# Collisional width and shift of a trace-gas line: limits and scaling

A trace molecule in a process gas, such as water in hydrogen, has spectral lines that collisions broaden and shift. The Baranger formula gives both effects from the scattering amplitudes of the two levels of a line.

## Premises and the formula

The lower level is $i$, the upper level is $f$, and $\omega_0=(E_f-E_i)/\hbar$. The bath is an ideal gas of density $n=p/k_BT$. A colliding pair has reduced mass $\mu$, relative speed $v$ and wave number $k=\mu v/\hbar$. With $v_T=\sqrt{2k_BT/\mu}$, $\bar v=2v_T/\sqrt\pi$ and $x=v^2/v_T^2$, the Maxwell average is

$$\langle vg\rangle=\bar v\int_0^\infty x e^{-x}g\,dx .$$

We use three premises:

- The line is isolated, its levels are nondegenerate, and the interactions are spherical with range $R$.
- Collisions are binary and independent, with $nR^3\ll1$.
- The collision time $\tau=R/v_T$ is short compared with the inverse width, shift and detuning (the impact limit).

Partial wave $l$ arrives at the rate $nv\pi(2l+1)/k^2$. Each collision multiplies the coherence $\rho_{fi}\propto e^{-i\omega_0t}$ by $S_fS_i^*$, where $S_j$ is the elastic S-matrix element of level $j$ in that wave. The coherence therefore acquires a factor $e^{-\Gamma t}$, with

$$\Gamma=\gamma+i\delta=n\langle v\sigma\rangle,\qquad \sigma=\frac{\pi}{k^2}\sum_l(2l+1)(1-S_fS_i^*). \tag{1}$$

Its Fourier transform is a Lorentzian centred at $\omega_0+\delta$ with half width at half maximum $\gamma$, both in rad/s.

The amplitudes are $f_j(\vartheta)=\sum_l(2l+1)(S_j-1)P_l(\cos\vartheta)/2ik$. Writing $1-S_fS_i^*=(1-S_f)+(1-S_i^*)-(1-S_f)(1-S_i^*)$ and using the orthogonality of the Legendre polynomials gives

$$\sigma=\frac{2\pi i}{k}\left[f_i^*(0)-f_f(0)\right]-\int f_ff_i^*\,d\Omega .$$

The optical theorem, $(4\pi/k)\,\mathrm{Im}f_j(0)=\sigma_j^{\rm inel}+\int|f_j|^2d\Omega$, converts the real part, and we obtain the Baranger formula:

$$\gamma=\frac n2\left\langle v\left[\sigma_i^{\rm inel}+\sigma_f^{\rm inel}+\int|f_f-f_i|^2d\Omega\right]\right\rangle, \tag{2}$$

$$\delta=-\frac{2\pi\hbar n}{\mu}\left\langle\mathrm{Re}\,[f_f(0)-f_i(0)]\right\rangle-n\left\langle v\,\mathrm{Im}\int f_ff_i^*\,d\Omega\right\rangle. \tag{3}$$

Inelastic losses from the two levels add in the width, while elastic scattering broadens through the difference of the amplitudes.

## Dimensional analysis

Take the model interaction

$$V_j(r)=(U_j-iW_j)\,e^{-r^2/R^2},$$

where $W_j\ge0$ represents inelastic loss. Define $\Delta=U_f-U_i$ and $W=W_i+W_f$. From $\hbar$, $\mu$ and $R$ we form a temperature scale and a reduced temperature:

$$T_R=\frac{\hbar^2}{4\mu R^2k_B},\qquad \theta=\frac{T}{T_R}.$$

Since $2k^2R^2=\theta x$, the parameter $\theta$ compares the range with the de Broglie wavelength. Equation (1) is linear in $n$, so

$$\Gamma=\frac{\hbar nR}{\mu}\,\Phi\!\left(\theta,\frac{U_j}{k_BT_R},\frac{W_j}{k_BT_R}\right)$$

with $\Phi$ dimensionless. The next three sections give its limits.

## Slow collisions

Let the complex scattering lengths $a_j$ be finite, with $\theta\ll1$ and $\bar k|a_j|\ll1$, where $\bar k=\mu\bar v/\hbar$. The threshold laws for a short-range potential give $S_j=(1-ika_j)/(1+ika_j)+O(k^3)$ for $l=0$, and $1-S_j=O(k^3)$ for higher waves.

Put $a_f-a_i^*=\alpha-i\beta$. Here $\alpha$ is the difference of the real parts, and $\beta\ge0$ sums the losses. Then

$$1-S_fS_i^*=2ik(\alpha-i\beta)+2k^2(\alpha-i\beta)^2+O(k^3),$$

and (1) gives, through order $\sqrt T$,

$$\gamma=\frac{2\pi\hbar n}{\mu}\left[\beta+\bar k(\alpha^2-\beta^2)\right],\qquad \delta=\frac{2\pi\hbar n}{\mu}\,\alpha\,(1-2\bar k\beta). \tag{4}$$

At fixed density, loss leaves a finite width as $T\to0$, whereas a purely elastic width vanishes as $\sqrt T$. For $\beta\ll|\alpha|$ the two terms of the width in (4) are equal at $\bar k\approx\beta/\alpha^2$, provided this $\bar k$ still satisfies $\theta\ll1$ and $\bar k|a_j|\ll1$.

## Weak elastic coupling at any temperature

For $W_j=0$ and $|U_j|\ll k_BT_R$, the first Born approximation gives

$$f_f-f_i=-a_Be^{-q^2R^2/4},\qquad a_B=\frac{\sqrt\pi\,\mu R^3\Delta}{2\hbar^2},$$

with $q^2=2k^2(1-\cos\vartheta)$. The angular integral in (2) is $4\pi a_B^2(1-e^{-\theta x})/(\theta x)$. Averaging gives, to lowest order in the coupling,

$$\gamma=\frac{2\pi n\bar v\,a_B^2}{1+\theta},\qquad \delta=\frac{2\pi\hbar n}{\mu}\,a_B. \tag{5}$$

At fixed density the width is proportional to $\sqrt\theta/(1+\theta)$, which peaks at the crossover $T=T_R$.

- For $\theta\ll1$ this factor is $\sqrt\theta\,(1-\theta+\dots)$, and the leading term reproduces (4) with $\alpha=a_B$ and $\beta=0$.
- For $\theta\gg1$ it is $\theta^{-1/2}(1-1/\theta+\dots)$, because scattering is confined to a forward cone of angle about $1/kR$.

## Fast collisions at any phase shift

For $\theta\gg1$ and $|V_j|\ll k_BT$ we take straight paths with impact parameter $b=(l+\tfrac12)/k$, so that $S_j=\exp(-i\int V_j\,dt/\hbar)$. The Gaussian time integral gives

$$S_fS_i^*=\exp\!\left(-ze^{-b^2/R^2}\right),\qquad z=\frac{\zeta}{\sqrt x},\qquad \zeta=\frac{\sqrt\pi\,(W+i\Delta)\,\tau}{\hbar}.$$

The sum in (1) becomes $\int2\pi b\,db$. Substituting $u=e^{-b^2/R^2}$ yields $\sigma=\pi R^2\,\mathrm{Ein}(z)$, where $\mathrm{Ein}(z)=\int_0^1(1-e^{-zu})\,du/u$. Hence

$$\Gamma=\pi R^2n\bar v\,G,\qquad G=\int_0^\infty xe^{-x}\,\mathrm{Ein}\!\left(\frac{\zeta}{\sqrt x}\right)dx. \tag{6}$$

Integration by parts, with $s=x^{-1/2}$, gives the form used for the numbers below:

$$G=\int_0^\infty\left[1-(1+s^{-2})e^{-1/s^2}\right]\frac{1-e^{-\zeta s}}{s}\,ds .$$

The crossover $|\zeta|=1$ defines a second temperature:

$$|\zeta|^2=\frac{T_S}{T},\qquad T_S=\frac{\pi(W^2+\Delta^2)}{8k_B^2T_R}.$$

**Weak collisions, $T\gg T_S$.** The series $\mathrm{Ein}(z)=z-z^2/4+\dots$ averages to $G=\sqrt\pi\,\zeta/2-\zeta^2/4+\dots$, so

$$\gamma\simeq\frac{\pi^{3/2}nR^3}{\hbar}\left[W+\frac{(\Delta^2-W^2)\tau}{2\hbar}\right],\qquad \delta\simeq\frac{\pi^{3/2}nR^3\Delta}{\hbar}\left[1-\frac{W\tau}{\hbar}\right]. \tag{7}$$

At fixed pressure the leading loss term scales as $T^{-1}$. For $W=0$ the width scales as $T^{-3/2}$ and equals the large-$\theta$ limit of (5). For $W\ll|\Delta|$ these two behaviours cross at $W\approx\Delta^2\tau/2\hbar$.

**Strong collisions, $T\ll T_S$, with paths still straight.** Use $\mathrm{Ein}(z)=\ln z+C_E+E_1(z)$, where $C_E$ is Euler's constant. The exponential integral obeys $|E_1(z)|\le1/|z|$ for $\mathrm{Re}\,z\ge0$, so its average vanishes as $|\zeta|\to\infty$. With $\int_0^\infty xe^{-x}\ln x\,dx=1-C_E$,

$$\gamma\simeq\pi R^2n\bar v\left[\ln|\zeta|+\frac{3C_E-1}{2}\right],\qquad \delta\simeq\pi R^2n\bar v\,\arg\zeta. \tag{8}$$

The width now grows logarithmically with the coupling, and the shift saturates. At fixed pressure both scale as $T^{-1/2}$, apart from the logarithm.

## Low and high density

Let the absorber have mass $m$, and take its Doppler dephasing to be independent of the collisional decay. The coherence then gains a factor $e^{-\omega_D^2t^2/4}$, with $\omega_D=(\omega_0/c)\sqrt{2k_BT/m}$. The peak of the unit-area profile is

$$P=\frac1\pi\int_0^\infty e^{-\gamma t-\omega_D^2t^2/4}\,dt=\frac{e^{y^2}\,\mathrm{erfc}\,y}{\sqrt\pi\,\omega_D},\qquad y=\frac{\gamma}{\omega_D}.$$

Expanding the slower-decaying factor in the integrand gives

$$P\simeq\frac{1-2y/\sqrt\pi}{\sqrt\pi\,\omega_D}\quad(y\ll1),\qquad P\simeq\frac{1-1/(2y^2)}{\pi\gamma}\quad(y\gg1).$$

The crossover $y=1$ lies at the pressure $p_D=p\,\omega_D/\gamma$. At fixed temperature and mole fraction the peak absorption is proportional to $nP$. It rises linearly with pressure below $p_D$ and levels off above it.

## Numbers for a model of water in cold hydrogen

Take masses of 18 amu and 2 amu and a pressure of 100 Pa. The assumed model parameters are a line frequency of 557 GHz, $R=$ 4 Å, $\Delta/k_B=$ 6 K and $W/k_B=$ 8 K, shared as $U_f=-U_i$ and $W_f=W_i$. The results belong to this model.

The crossovers are $T_R=$ 0.421 K and $T_S=$ 93.3 K. Equation (6) gives:

| $T$ (K) | $\theta$ | $\lvert\zeta\rvert$ | $\gamma/2\pi$ (MHz) | $\delta/2\pi$ (MHz) | $p_D$ (Pa) |
|---|---|---|---|---|---|
| 30 | 71.2 | 1.76 | 11.5 | 5.58 | 2.69 |
| 100 | 237 | 0.966 | 3.83 | 2.19 | 14.8 |
| 300 | 712 | 0.558 | 1.34 | 0.851 | 72.7 |

In the coldest row, the small parameters of the premises are $|V_j(0)|/k_BT=$ 0.17, $nR^3=$ 1.5 × 10⁻⁵ and $|\Gamma|\tau=$ 6.1 × 10⁻⁵. The shift is positive, as the upper level is the more repelled one.

At 300 K the weak-collision form (7) gives $\gamma/2\pi=$ 1.36 MHz. At 30 K the strong-collision form (8) gives 10.7 MHz.

A power law $\gamma\propto T^{-N}$ through the first and last rows has $N=$ 0.93. This lies between the strong-collision exponent $1/2$ and the weak-loss exponent $1$, and the interval it spans contains $T_S$.

The temperature runs from 30 to 300 K in the plot, which compares the width from (6) with its two limits at a fixed pressure of 100 Pa and with the same $R$, $\Delta$ and $W$. The strong-collision form (8) approaches the full result at the cold end, but falls away from it as $T$ rises and turns unphysically negative well above $T_S$. The weak-collision form (7) is derived only for $T\gg T_S$, yet for this model's ratio $\Delta/W$ it stays close to the full width over the whole interval.

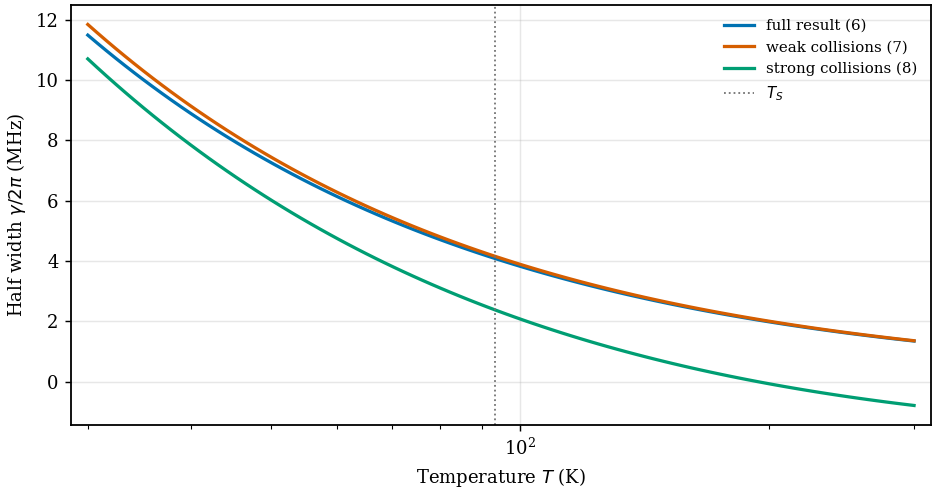

